# Bond lengths and a superlattice reflection in a distorted fluorite

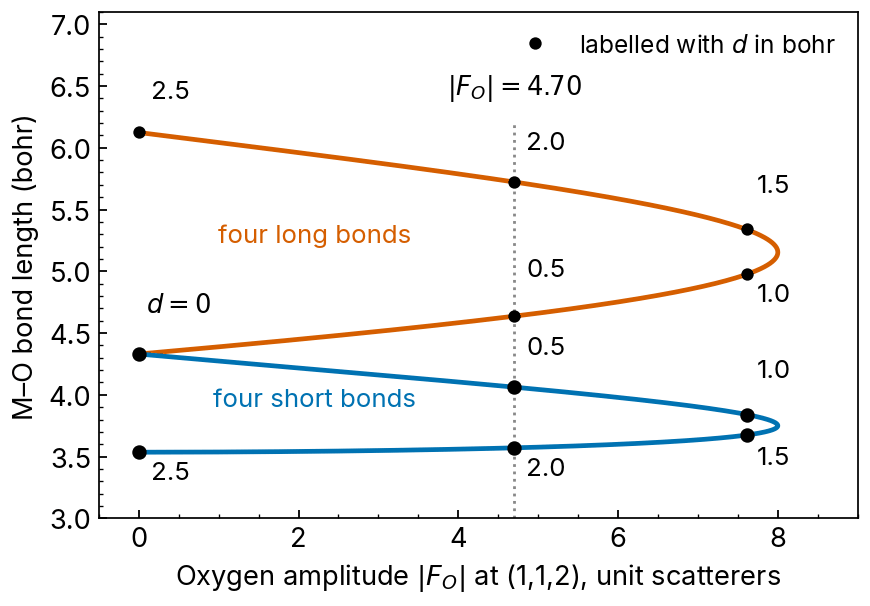

The curves follow a model MO$_2$ crystal with a fixed cubic edge $a = 10$ bohr. Neighbouring oxygen columns slide rigidly by $d$ in opposite directions along $z$. The horizontal axis is what diffraction sees at (1,1,2), a reflection absent in cubic fluorite; the vertical axis is what a local probe such as EXAFS sees.

Bond lengths at the dots, read to the nearest 0.05 bohr:

| Label $d$ | $\lvert F_O\rvert$ | Short, $S$ | Long, $L$ | $(L^2-S^2)/a$ |
|---|---|---|---|---|
| 0.5 | 4.7 | 4.05 | 4.65 | 0.52 |
| 1.0 | 7.6 | 3.85 | 5.00 | 1.02 |
| 1.5 | 7.6 | 3.65 | 5.35 | 1.53 |
| 2.0 | 4.7 | 3.55 | 5.70 | 1.99 |

The last column returns the displacement to within about 0.05 bohr. Sliding leaves the horizontal M–O distance alone and changes the height differences to $a/4 \mp d$, so $L^2 - S^2 = ad$ exactly. Two bond lengths therefore select one of the two displacements that share an amplitude.

The same formula locates the strongest reflection, which has no dot. Read both curves at their rightmost points, subtract the squares and divide by 10: the result falls midway between the labels 1.0 and 1.5. There the amplitude is stationary, so a small change in $d$ barely alters it, while the long bond still responds.

The roles reverse at the lower left. Follow the blue curve from 2.0 to 2.5: the short bond changes by less than the reading step, while the amplitude falls from 4.7 to zero. These bonds are turning horizontal, so vertical motion hardly changes their length. Diffraction is now the sharper gauge of $d$ than the short bond.